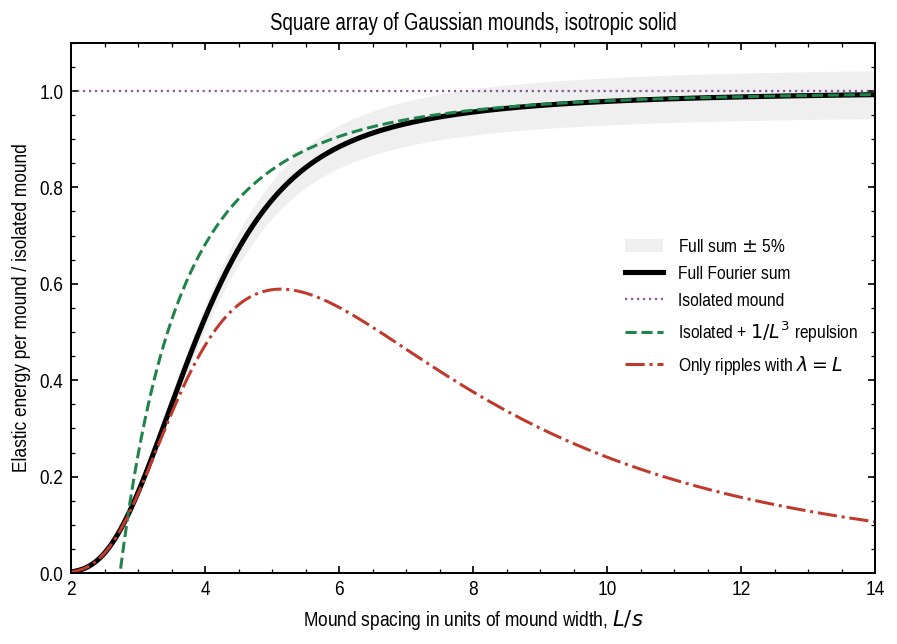

How strongly do two strained mounds repel each other when no others are around? The figure shows only square arrays, but the pair law can be extracted from it.

The curves come from small-slope linear elasticity for Gaussian mounds of width $s$ on a compressed film, with film and substrate equally stiff. The black curve gives the elastic energy released per mound, relative to the energy $E$ released by an isolated one. Surface energy is not included. The gap between black and the dotted line is therefore the price of having neighbours, and the green curve gives its far-field form. The red curve plays no part here: it counts only the surface ripples of wavelength $L$, so at wide spacing its gap comes mostly from the shorter ripples it omits.

**Reading.** The green dashed curve has the form $1-A(s/L)^3$. At $L/s=4$ it stands at $0.68\pm0.01$, so

$$A=(0.32\pm0.01)\times 4^3=20.5\pm0.6 .$$

Repeat this at $L/s=6$ as a check on the cube. The gap is smaller by a factor of $(6/4)^3\approx3.4$, but the reading error is not, so $A$ is now uncertain by about 2. The coefficient is best read at close spacing, even though the black curve shows that real mounds do not follow the law there. Where black and green merge, the law becomes usable.

**From array to pair.** Write the repulsion of two mounds at distance $R$ as $U=pE(s/R)^3$. In linear elasticity these energies add pair by pair, and each mound carries half of every pair it belongs to. For a square lattice the sum of $(L/R)^3$ over all neighbours is 9.034, hence

$$p=\frac{2A}{9.034}=4.5\pm0.1 .$$

The exact far-field value for this model, $8/\sqrt\pi=4.51$, lies inside the range. The four nearest neighbours supply only $4/9.034=44\%$ of the lattice sum. More than half of the far-field repulsion comes from mounds further away, so a nearest-neighbour model fitted to the array would make $p$ more than twice too large.

**A new case: one straight row.** Each mound now has two neighbours at every multiple of $L$, and the sum is $2(1+1/2^3+1/3^3+\dots)=2.404$. The fractional loss per mound is

$$\frac{p}{2}\times2.404\left(\frac sL\right)^3\approx(5.5\pm0.2)\left(\frac sL\right)^3 .$$

At equal spacing, this is smaller than in the square array by a factor of $9.034/2.404=3.76$. For equal loss, the row can be packed closer by the cube root of that, 1.55. A row with $L=9s$ thus pays the small price that the black curve shows at the right edge of the plot, $L=14s$.

For any other arrangement of identical, well-separated mounds on an isotropic solid, only the sum over neighbours has to be replaced.